\section*{Levich rate for a rotating pad disc in liquid solder}

A flat disc of pad metal turns about its axis in a solder melt and dissolves. Let $\omega$ be its angular speed in rad/s, $\nu$ the kinematic viscosity of the melt and $D$ the diffusivity of the dissolved pad metal. The melt far from the disc has solute concentration $c_b$, and the melt touching the disc has concentration $c_s$. The transfer coefficient $k$ is defined by the flux $J$ into the melt,
\begin{equation}
J=k\,(c_s-c_b).
\end{equation}
The result to be derived is
\begin{equation}
k=K\,D^{2/3}\nu^{-1/6}\omega^{1/2},\qquad K=0.620.
\end{equation}

The premises are steady, axisymmetric laminar flow, constant $\rho$, $\nu$ and $D$, a disc wide enough for its edge to be ignored, and a large Schmidt number $\mathrm{Sc}=\nu/D$. The solution is dilute and the surface recedes slowly, so dissolution does not alter the flow. The value $c_s$ is uniform over the disc. When dissolution is limited by transport, $c_s$ is the saturation concentration.

Work with a sheet of paper. At each stop marked \textbf{Predict}, write down your answer before you read on.

\section*{1. The flow that both routes need}

Let $z$ be the distance from the disc into the melt and $r$ the distance from the axis. With $\zeta=z\sqrt{\omega/\nu}$, von K\'arm\'an's similarity form is
\begin{equation}
v_r=r\omega F(\zeta),\quad v_\varphi=r\omega G(\zeta),\quad v_z=\sqrt{\nu\omega}\,H(\zeta).
\end{equation}
The melt is at rest far away apart from the axial inflow, so the radial pressure gradient is zero there. In this similarity form the pressure depends on $z$ alone, and the radial gradient vanishes everywhere. Continuity and the radial and azimuthal Navier--Stokes equations become
\begin{equation}
H'=-2F,\quad F''=F^2-G^2+HF',\quad G''=2FG+HG'.
\end{equation}
No slip gives $F(0)=H(0)=0$ and $G(0)=1$. Far away, $F$ and $G$ tend to zero.

\textbf{Predict.} Which power of $z$ starts the axial velocity near the disc: the first, the second or the third?

It is the second. Since $F(0)=0$, write $F=a\zeta+\dots$ with $a=F'(0)$. Integrating $H'=-2F$ from $H(0)=0$ gives $H=-a\zeta^2+\dots$. In terms of $r$ and $z$,
\begin{equation}
v_r=S\,r z,\qquad v_z=-S z^2,\qquad S=a\,\omega^{3/2}\nu^{-1/2}.
\end{equation}
The minus sign means that melt moves towards the disc. The pair satisfies continuity, because $r^{-1}\partial_r(r v_r)=2Sz$ and $\partial_z v_z=-2Sz$.

\subsection*{The number $a$}

The slope $a$ follows from the whole flow problem, including the conditions far away. Put $\kappa=-H(\infty)>0$ and use a variable $s$ proportional to $e^{-\kappa\zeta}$. Set $F=\kappa^2 f$, $G=\kappa^2 g$, $H=-\kappa h$ and $\theta=s\,d/ds$. Because $d/d\zeta=-\kappa\theta$, the equations turn into
\begin{equation}
\theta h=-2f,\quad \theta^2 f=f^2-g^2+h\,\theta f,\quad \theta^2 g=2fg+h\,\theta g.
\end{equation}
The far conditions are met by series that start with $f=s$, $g=\tau s$ and $h=1-2s$. The unit coefficient in $f$ fixes the scale of $s$, and $\tau$ is still free.

\textbf{Predict.} If all terms below order $n$ are known, what multiplies the new coefficient $f_n$?

The left side gives $n^2f_n$. The product $h\,\theta f$ gives $n f_n$, because $h$ starts with 1. The factor is therefore $n(n-1)$, and every coefficient from $n=2$ on follows from earlier ones. The same factor appears for $g_n$.

The change $s=w/(1-w/4)$ gives $\theta=(w-w^2/4)\,d/dw$ and keeps this factor, since the added term raises the power of $w$. The series are carried to order 11 in $w$. At the disc, $w=w_0$, and the three wall conditions read
\begin{equation}
f(w_0,\tau)=0,\qquad h(w_0,\tau)=0,\qquad \kappa^2 g(w_0,\tau)=1.
\end{equation}
The first two fix $w_0$ and $\tau$, and the third fixes $\kappa$. Starting from $w_0=0.9$, the condition on $h$ is solved for $\tau$ and the condition on $f$ for $w_0$ in turn. The slope is then
\begin{equation}
a=-\kappa^3\,\theta f\big|_{w_0}=0.510.
\end{equation}

A momentum balance checks this number. With $H'=-2F$, the radial equation can be written $F''=(HF)'+3F^2-G^2$. Integrate it from the disc to infinity. The product $HF$ vanishes at both ends, which leaves
\begin{equation}
a=\int_0^\infty (G^2-3F^2)\,d\zeta .
\end{equation}
The integral, evaluated with the series, agrees with the slope to within one part in a thousand.

\section*{2. Route A: integration along the axis}

The steady balance of solute is $\mathbf v\cdot\nabla c=D\nabla^2c$. Its boundary values, $c_s$ on the disc and $c_b$ far away, do not depend on $r$, and neither does $v_z$.

\textbf{Predict.} What becomes of the terms with $v_r$ if you try $c=c(z)$?

They vanish, because $\partial_r c=0$. Radial diffusion vanishes for the same reason. The trial function therefore turns the balance into an ordinary differential equation with no leftover dependence on $r$:
\begin{equation}
D\,c''=v_z\,c'=-S z^2 c'.
\end{equation}
This is a first-order equation for $c'$. Dividing by $Dc'$ and integrating gives
\begin{equation}
c'(z)=c'(0)\,\exp\!\left(-\frac{S z^3}{3D}\right).
\end{equation}

\textbf{Predict.} One constant, $c'(0)$, is left. Which condition fixes it?

It is fixed by the total drop in concentration. Integrating $c'$ from the disc to the bulk must give $c_b-c_s$, so
\begin{equation}
c_s-c_b=-c'(0)\int_0^\infty \exp\!\left(-\frac{S z^3}{3D}\right)dz .
\end{equation}
Substitute $x=Sz^3/(3D)$. Then $z=(3D/S)^{1/3}x^{1/3}$ and $dz=\tfrac13(3D/S)^{1/3}x^{-2/3}dx$. The integral is
\begin{equation}
\frac13\left(\frac{3D}{S}\right)^{1/3}\Gamma\!\left(\tfrac13\right).
\end{equation}
The flux into the melt at the disc is $J=-Dc'(0)$. Dividing by $c_s-c_b$ gives
\begin{equation}
k=\frac{3D}{\Gamma(1/3)}\left(\frac{S}{3D}\right)^{1/3}
=\frac{3^{2/3}}{\Gamma(1/3)}\,D^{2/3}S^{1/3}.
\end{equation}

\textbf{Predict.} Insert $S=a\omega^{3/2}\nu^{-1/2}$. Which exponents do $\omega$ and $\nu$ receive?

The cube root turns $3/2$ into $1/2$ and $-1/2$ into $-1/6$. Hence
\begin{equation}
k=\frac{3^{2/3}a^{1/3}}{\Gamma(1/3)}\,D^{2/3}\nu^{-1/6}\omega^{1/2},
\end{equation}
and the numerical factor is $K=0.620$. This completes Route A.

\section*{3. Route B: following the liquid outward}

Route B does not suppose that $c$ is independent of $r$. It follows melt that arrives from far away near the axis, turns and sweeps outward along the disc. The diffusion layer is taken to be thin compared with the radial distance over which $c$ changes, so radial diffusion is dropped. With $C=c-c_b$, the balance is a partial differential equation:
\begin{equation}
S r z\,\partial_r C-S z^2\,\partial_z C=D\,\partial_z^2 C .
\end{equation}

\textbf{Predict.} Can you find a combination of $r$ and $z$ that stays constant along the projected path of a liquid element?

Along the path, $dr/dt=Srz$ and $dz/dt=-Sz^2$. Then $d(rz)/dt=Srz^2-Srz^2=0$, so $\eta=rz$ is constant. Use $\eta$ as one coordinate and an unknown function $\xi(r)$ as the other. The chain rule gives
\begin{equation}
\partial_z=r\,\partial_\eta,\qquad \partial_r=\xi'(r)\,\partial_\xi+z\,\partial_\eta .
\end{equation}
The two terms with $\partial_\eta C$ on the left cancel, and what remains is
\begin{equation}
S\,\eta\,\xi'(r)\,\partial_\xi C=D r^2\,\partial_\eta^2 C .
\end{equation}
Choose $\xi'=Dr^2/S$ with $\xi(0)=0$, that is
\begin{equation}
\xi=\frac{D r^3}{3S},\qquad \eta\,\partial_\xi C=\partial_\eta^2 C .
\end{equation}

\textbf{Predict.} This equation needs a starting value at $\xi=0$. Where in the melt is $\xi=0$ with $\eta>0$?

It lies far from the disc. As $r$ goes to zero at fixed $\eta$, the height $z=\eta/r$ goes to infinity. The liquid there is fresh, so $C=0$ at $\xi=0$. The other conditions are $C=\Delta c$ at $\eta=0$, with $\Delta c=c_s-c_b$, and $C\to0$ for large $\eta$.

The coordinate $\xi$ now plays the part of time, which suggests a Laplace transform. Define $\hat C(p,\eta)=\int_0^\infty e^{-p\xi}C\,d\xi$. The zero starting value removes the initial term, and
\begin{equation}
\partial_\eta^2\hat C=p\,\eta\,\hat C,\qquad \hat C(p,0)=\frac{\Delta c}{p}.
\end{equation}
With the argument $p^{1/3}\eta$ this is Airy's equation. The solution that decays is
\begin{equation}
\hat C=\frac{\Delta c}{p}\,\frac{\mathrm{Ai}(p^{1/3}\eta)}{\mathrm{Ai}(0)} .
\end{equation}

\textbf{Predict.} The flux needs the slope at $\eta=0$. Which power of $p$ will it carry?

The derivative brings out $p^{1/3}$, which multiplies $1/p$ to give $p^{-2/3}$. The wall values of the Airy function satisfy
\begin{equation}
-\frac{\mathrm{Ai}'(0)}{\mathrm{Ai}(0)}=\frac{3^{1/3}\,\Gamma(2/3)}{\Gamma(1/3)} ,
\end{equation}
so the transformed slope is
\begin{equation}
-\partial_\eta\hat C\big|_{0}=\Delta c\,\frac{3^{1/3}\,\Gamma(2/3)}{\Gamma(1/3)}\,p^{-2/3}.
\end{equation}
The Laplace transform of $\xi^{-1/3}$ is $\Gamma(2/3)\,p^{-2/3}$. Reading this backwards gives
\begin{equation}
-\partial_\eta C\big|_{0}=\Delta c\,\frac{3^{1/3}}{\Gamma(1/3)}\,\xi^{-1/3}.
\end{equation}
Return to the original coordinates with $\partial_z=r\partial_\eta$. The local transfer coefficient is
\begin{equation}
k=D\,r\,\frac{3^{1/3}}{\Gamma(1/3)}\left(\frac{3S}{D r^3}\right)^{1/3}.
\end{equation}

\textbf{Predict.} Does the rim dissolve faster than the centre?

It does not. The factor $r$ cancels against $(r^{-3})^{1/3}$, and
\begin{equation}
k=\frac{3^{2/3}}{\Gamma(1/3)}\,D^{2/3}S^{1/3},
\end{equation}
which is the expression found in Route A. Inserting $S$ again gives the Levich rate with $K=0.620$. Uniform dissolution, which Route A built into its trial function, is here an outcome.

\section*{4. What each route assumes}

Both routes use the premises listed at the start and the same near-wall flow, including the number $a$. They also start from the same solute balance with the same boundary values and solve it by different methods, so their agreement tests neither that balance nor the flow.

\begin{itemize}
\item \textbf{Route A} assumes that $c$ depends on $z$ alone. This requires a uniform $c_s$ over the disc and an axial velocity that does not depend on $r$. Radial diffusion need not be dropped, since it vanishes for this trial function. The route does not need $v_z$ to be quadratic until the last integral.
\item \textbf{Route B} assumes that radial diffusion can be dropped, that fresh melt arrives near the axis, and that both near-wall velocities keep their leading forms across the diffusion layer. It allows $c$ to depend on $r$. Since the solution turns out to be independent of $r$, the dropped radial terms are zero for it.
\end{itemize}

\section*{5. What a finite Schmidt number changes}

Route A can be carried one order further. At the disc, the radial equation gives $F''(0)=-G(0)^2=-1$. Hence $F=a\zeta-\zeta^2/2+\dots$ and $H=-a\zeta^2+\zeta^3/3+\dots$.

\textbf{Predict.} The second term of $H$ is positive. Does it raise or lower $k$?

It weakens the inflow, so it lowers $k$. The concentration slope now obeys
\begin{equation}
c'\propto\exp\!\left[\mathrm{Sc}\left(-\frac{a\zeta^3}{3}+\frac{\zeta^4}{12}\right)\right].
\end{equation}
Expand the exponential of the second term to first order and integrate over $\zeta$. The leading integral is multiplied by $1+b\,\mathrm{Sc}^{-1/3}$, with
\begin{equation}
b=\frac{1}{12}\left(\frac3a\right)^{4/3}\frac{\Gamma(5/3)}{\Gamma(1/3)}=0.298.
\end{equation}
Because $k$ is inversely proportional to this integral,
\begin{equation}
k=\frac{K D^{2/3}\nu^{-1/6}\omega^{1/2}}{1+b\,\mathrm{Sc}^{-1/3}}
\end{equation}
to first order in $\mathrm{Sc}^{-1/3}$. As $\mathrm{Sc}$ grows, the factor tends to 1 and the Levich rate is recovered.

\section*{6. Extracting the diffusivity}

Consider a model system of the kind ``copper disc in liquid tin at 300 $^\circ$C''. Its melt has an assumed kinematic viscosity of 0.25 mm$^2$/s. The disc has a radius of 5 mm and turns at 30 rad/s. A made-up reading gives $k=0.09$ mm/s. The diffusivities below belong to this model and are not measured values for copper in tin.

The flow length $\sqrt{\nu/\omega}$ is 0.0913 mm, so the radius is 54.8 flow lengths.

\textbf{Predict.} Solve the Levich rate for $D$. With which power does $k$ enter?

Raising both sides to the power $3/2$ gives
\begin{equation}
D=\left(\frac{k}{K}\right)^{3/2}\nu^{1/4}\omega^{-3/4}.
\end{equation}
The reading yields $D=0.00305$ mm$^2$/s and $\mathrm{Sc}=82.0$. To first order, a relative error in $k$ is multiplied by $3/2$ in $D$, while one in $\nu$ is multiplied by $1/4$.

Now include the finite-Schmidt factor and solve again for $D$. The result is 0.00338 mm$^2$/s, which exceeds the first value by 10.8 per cent.

\subsection*{Is the dissolution limited by transport?}

Suppose that metal leaves the solid at the rate $J=k_s(c_{\mathrm{sat}}-c_s)$, where $c_{\mathrm{sat}}$ is the saturation concentration. In the steady state the same flux crosses the melt, $J=k(c_s-c_b)$. Eliminating $c_s$ gives $J=k_{\mathrm{app}}(c_{\mathrm{sat}}-c_b)$ with
\begin{equation}
\frac1{k_{\mathrm{app}}}=\frac1{k_s}+\frac{1}{K D^{2/3}\nu^{-1/6}}\,\omega^{-1/2}.
\end{equation}

\textbf{Predict.} You plot $1/k_{\mathrm{app}}$ against $\omega^{-1/2}$. What do the slope and the intercept tell you?

For constant $k_s$ the plot is a straight line. Its slope contains $D$, and its intercept is $1/k_s$. A zero intercept means transport control.

Let a second made-up reading be 0.17 mm/s at 120 rad/s, and treat both readings as $k_{\mathrm{app}}$. Pure transport control would have doubled the first reading, because the speed is four times larger. The second reading falls short of that. The line through the two points gives $k_s=1.53$ mm/s, and its slope gives $D=0.00334$ mm$^2$/s from the Levich rate. This is larger than the first value, since the single-speed analysis had charged the surface resistance to the melt.

The line through both readings meets the vertical axis above zero, at $1/k_s=0.654$ s/mm, while the line for pure transport control through the first reading runs into the origin and passes below the second reading. The plot shows $1/k_{\mathrm{app}}$ against $\omega^{-1/2}$ from the Levich rate at fixed $\nu=0.25$ mm$^2$/s, with $D=0.00334$ mm$^2$/s on the line through both readings and $D=0.00305$ mm$^2$/s on the other.

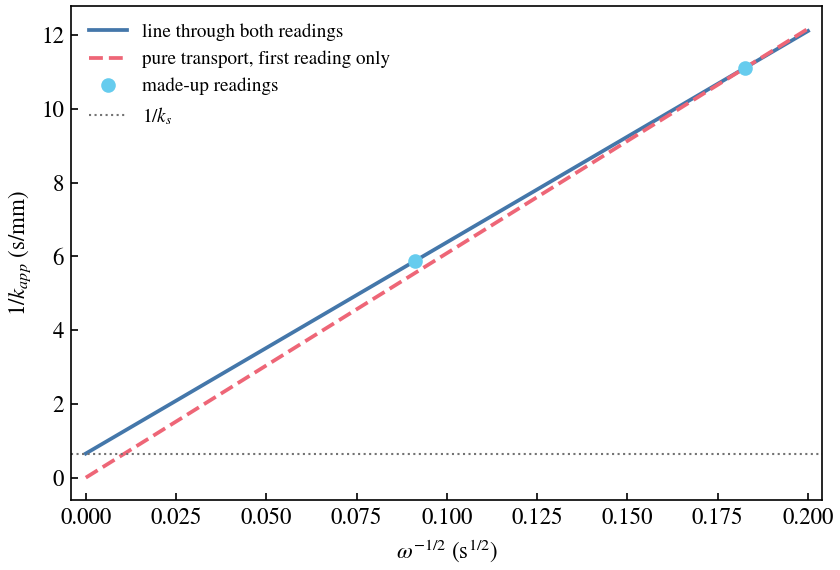

\textbf{Last task.} Apply the finite-Schmidt factor to the two-speed value.

The factor depends on $\nu/D$ and not on $\omega$, so the plot remains straight and $k_s$ is unchanged. The slope is multiplied by $1+b\,\mathrm{Sc}^{-1/3}$. Solving for $D$ with this factor gives 0.00371 mm$^2$/s for the model system.